Exponential sensitivity of a small inverse-taper tip

Result

A core of area A and index n1 sits in a uniform cladding of index n0 < n1. At vacuum wavelength λ0, with k0 = 2π/λ0, its guiding strength is the pure number

q = k0² (n1² − n0²) A.

For small q the scalar fundamental mode decays away from the core at the rate

g = (const/√A) exp(−2π/q),

where the constant depends on the shape of the core. With 1/g as the size of the mode, the relative size change per relative area change is

S = d ln(1/g) / d ln A = −2π/q at leading order.

The minus sign means that a smaller tip carries a larger mode.

Premises and notation

1. The guide is weakly guiding, so one transverse field component ψ(x, y) exp(iβz) obeys the scalar wave equation, with ψ and its gradient continuous at the core boundary.
2. The core is one connected, bounded region with a piecewise smooth boundary without cusps. The cladding is unbounded.
3. The area changes by uniform scaling of the cross-section. The shape, the indexes and the wavelength stay fixed, so q is proportional to A.
4. "Small q" means the limit q → 0. O(q) stands for terms bounded by a constant times q in that limit.

The decay rate is defined by β² = k0² n0² + g². Measure lengths in units of √A, so that the core has unit area, and write G = g√A. The wave equation becomes

(1) ∇²ψ + q χ ψ = G² ψ,

with χ = 1 in the core and χ = 0 outside. The area has dropped out, so for a given shape G depends on q alone. In two dimensions an attractive well of any strength binds a fundamental mode, and that mode can be taken positive. Angle brackets ⟨ ⟩ denote the mean over the core. The mode is normalised to ⟨ψ⟩ = 1.

Multiply (1) by ψ and integrate over the plane. Integration by parts gives

(2) ∫|∇ψ|² + G² ∫ψ² = q ⟨ψ²⟩.

Since ∫ψ² is at least ⟨ψ²⟩, it follows that G² ≤ q. Hence G → 0 as q → 0.

The size 1/g also sets the rms radius. As q → 0, the integral equation in Step 1 of Route A makes the field at distances r of order 1/g from the core proportional to K0(gr) at leading order, with K0 the modified Bessel function. Because ∫ x³ K0(x)² dx = 1/3 and ∫ x K0(x)² dx = 1/2 from 0 to ∞, the rms radius of the intensity ψ² is √(2/3)/g at leading order.

Route A: integral equation

Step 1. Turn the wave equation into an integral equation. The decaying solution of −(∇² − G²)f = δ in the plane is K0(Gρ)/(2π). Treating qχψ in (1) as a source gives

ψ(ρ) = (q/2π) ∫core K0(G|ρ − ρ'|) ψ(ρ') d²ρ'.

Step 2. Expand the kernel. For small argument,

K0(x) = ln(2/x) − γ + O(x² ln(1/x)),

where γ is Euler's constant. Distances inside the core are bounded and G → 0, so the expansion applies there. Put Λ = ln(2/G) − γ. With ⟨ψ⟩ = 1,

(3) ψ(ρ) = (q/2π) [Λ − ∫core ln|ρ − ρ'| ψ(ρ') d²ρ' + ε(ρ)], where ε = O(G² ln(1/G)).

Step 3. Show that the field is nearly flat in the core. Average (3) over the core and subtract the average from (3). The constant Λ cancels. The integral of |ln|ρ − ρ'|| over the core is bounded by some number b for every ρ in the core, so

|ψ − 1| ≤ (q/π) (b max ψ + max|ε|).

For small q this bounds max ψ, and then ψ = 1 + O(q) throughout the core.

Step 4. Solve for G. Define the mean logarithmic distance

σ = ∫core ∫core ln|ρ − ρ'| d²ρ d²ρ'.

Replacing ψ by 1 in the averaged equation costs O(q) inside the bracket:

1 = (q/2π) [Λ − σ + O(q) + ⟨ε⟩].

Therefore Λ = 2π/q + σ + O(q) − ⟨ε⟩. Since Λ grows as 2π/q, G falls exponentially in 1/q, and so does ε. Undoing the definition of Λ gives

(4) G = 2 exp(−γ − σ) exp(−2π/q) [1 + O(q)].

Step 5. Differentiate. Without ε, the equation for ψ − 1 from Step 3 is linear, with q multiplying a kernel whose absolute integral over the core is bounded. Its solution is a convergent power series in q for small q, and so is the correction in Λ, which starts at order q. Its derivative with respect to ln q is again O(q). The part from ε carries a factor G², which remains exponentially small after differentiation. So

d ln G / d ln q = 2π/q + O(q).

From g = G/√A and q proportional to A,

(5) S = −d ln g / d ln A = 1/2 − 2π/q + O(q).

The term 1/2 comes from the factor 1/√A in g. As q → 0 the term −2π/q dominates, which is the stated result.

Route B: energy fraction and flux balance

This route obtains the sensitivity first and the exponential afterwards. It uses no integral equation and no expansion of K0 near the core. Its extra premise is that the mode is much wider than the core, in the sense that G falls faster than every power of q as q → 0.

Step 1. Relate the sensitivity to the fraction of ψ² in the core. Differentiate (1) with respect to q at fixed shape, and write φ = ∂ψ/∂q:

∇²φ + qχφ − G²φ = (dG²/dq) ψ − χψ.

Multiply by ψ and integrate over the plane. By Green's identity the left side equals the integral of φ(∇²ψ + qχψ − G²ψ), which vanishes by (1). Hence

(6) dG²/dq = ⟨ψ²⟩ / ∫ψ².

Step 2. Find the numerator. The Poincaré inequality on the core bounds the variance of ψ by its gradient, with a constant P fixed by the shape. Together with (2),

⟨ψ²⟩ − 1 ≤ P ⟨|∇ψ|²⟩ ≤ P q ⟨ψ²⟩.

Thus ⟨ψ²⟩ = 1 + O(q).

Step 3. Balance the flux. Integrate (1) over the whole plane. The flux of ∇ψ through a distant circle vanishes, which leaves

(7) G² ∫ψ = q.

Step 4. Find the denominator. Draw a circle of fixed radius R around the core. Outside it ψ solves ∇²ψ = G²ψ and decays, so it is a sum of terms K_m(Gρ) cos(mθ) and K_m(Gρ) sin(mθ). The term with m = 0 is C K0(Gρ).

The terms with m ≥ 1 integrate to zero over the angle and do not enter ∫ψ. They fall at least as fast as R/ρ, so they add at most a constant times ln(1/G) to ∫ψ². The inside of the circle adds a bounded amount to both integrals, because (2) and the Poincaré inequality on the disc keep the mean square field there bounded. By the premise on G, these amounts vanish relative to the main terms, which are of order q/G² and q²/G².

With ∫ x K0(x) dx = 1 from 0 to ∞, the m = 0 term gives ∫ψ = 2πC/G². Comparison with (7) yields C = q/(2π). With ∫ x K0(x)² dx = 1/2,

∫ψ² = πC²/G² = q²/(4πG²).

Step 5. Combine. Inserting both parts into (6) gives

(8) dG²/dq = (4πG²/q²) [1 + O(q)].

Dividing by 2G² gives d ln G/dq = 2π/q² + O(1/q), and therefore

d ln G / d ln q = 2π/q + O(1).

With g = G/√A and q proportional to A, S = −2π/q + O(1). This is the stated sensitivity.

Step 6. Recover the exponential. Integrating d ln G/dq from q up to a fixed small value gives

ln G = −2π/q + O(ln(1/q)).

The exponent is that of (4). A G of this form falls faster than every power of q, so the result is consistent with the premise of this route.

What each route assumes

Both routes use premises 1 to 4, the existence of a positive fundamental mode, and identity (2).

Route A assumes in addition that the logarithmic kernel has a bounded integral over the core, which holds for every bounded core. It derives the width of the mode instead of presupposing it. It delivers the exponent, the prefactor 2 exp(−γ − σ) and the term 1/2 in S.

Route B assumes in addition that G falls faster than every power of q, and that the core obeys a Poincaré inequality, which premise 2 secures. The first of these is proved by (4); within Route B it is a premise checked for consistency. Route B delivers the leading term of S and the exponent, and leaves the prefactor undetermined up to a power of q.

Circular core: prefactor and direct solution

For a disc of radius a, averaging ln|r − r'| over the angle gives the logarithm of the larger of the two radii. With radii in units of a, the mean logarithmic distance is

2 ∫ 2r · r² ln r dr = 4 ∫ r³ ln r dr = −1/4, integrated from 0 to 1.

In units of √A the radius is 1/√π, so σ = −(1/2) ln π − 1/4. Equation (4) becomes

(9) g = (2/a) exp(1/4 − γ) exp(−2π/q) [1 + O(q)].

The disc can also be solved without an expansion in q. Let w = ga and u² + w² = q/π. The field is proportional to J0(ur/a) inside and to K0(wr/a) outside. Continuity of ψ and its slope at r = a requires

(10) u J1(u)/J0(u) = w K1(w)/K0(w).

At q = π/5 the numerical root of (10) gives S = −9.5021, while 1/2 − 2π/q gives −9.5000.

Worked example: polymer guide tip

Take a model polymer tip with a circular core, an index contrast n1 − n0 = 0.02 and a wavelength of 1550 nm. The cladding index is assumed to be 1.5. The numbers below belong to this model.

For a tip radius of 800 nm:

Guiding strength: q = 2.00
Leading sensitivity: −2π/q = −3.15
Sensitivity with the term 1/2: S = −2.65
Sensitivity from the root of (10): S = −2.68

How closely do the two small-q expressions follow the sensitivity from (10) as the tip radius changes? The plot shows all three for the circular core, with the index contrast fixed at 0.02, the cladding index at 1.5 and the wavelength at 1550 nm. The sensitivity grows in magnitude as the tip shrinks; the expression with the term 1/2 stays close to the root of (10), while the leading term alone overstates the magnitude over the whole range.

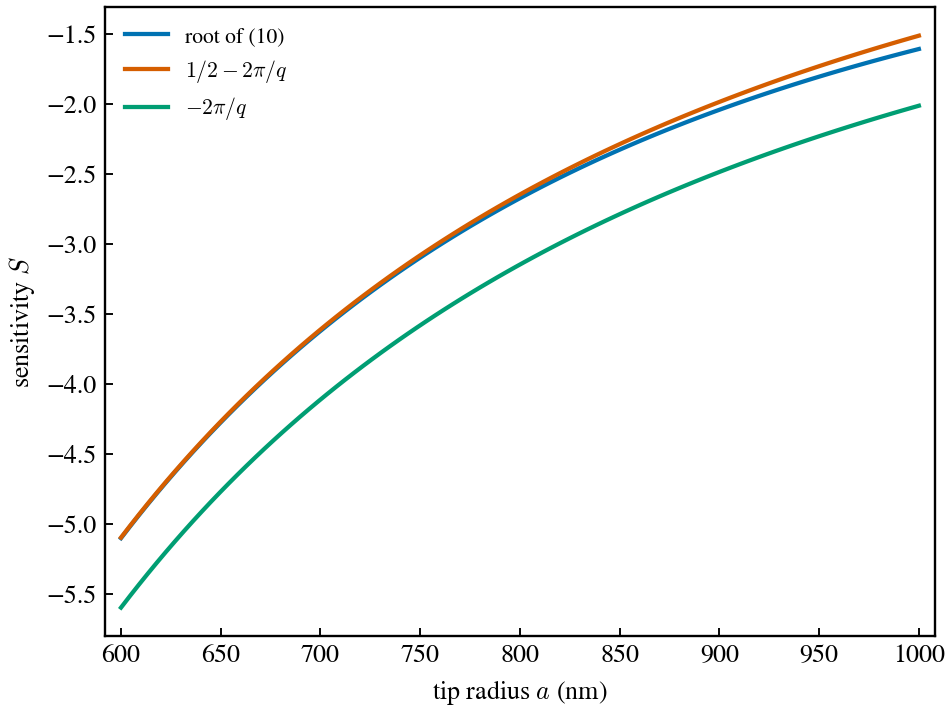

The mode size 1/g at three tip radii, first from (9) without its O(q) term and then from the root of (10):

Radius 700 nm: 29.7 µm and 29.5 µm
Radius 800 nm: 12.9 µm and 12.8 µm
Radius 900 nm: 7.51 µm and 7.36 µm

Tolerance on area. To first order, a size error of at most 10 percent allows a relative area error of 3.74 percent at the middle radius. Since A is proportional to a², the allowed relative error of the radius is half of that, 1.87 percent.

Tolerance on index. At fixed area and wavelength the size changes through q alone. Differentiating ln(1/g) = 2π/q + const with respect to n1 gives

δ(1/g)/(1/g) = −(2π/q) · 2 n1 δn1/(n1² − n0²).

If the core index is lower by 0.001, this leading-order expression enlarges the mode by 15.8 percent at the middle radius.

Wavelength. With fixed indexes and a fixed core, q is proportional to 1/λ0². The leading relative size change per relative wavelength change is therefore +4π/q, which is 6.30 at the middle radius. A longer wavelength enlarges the mode.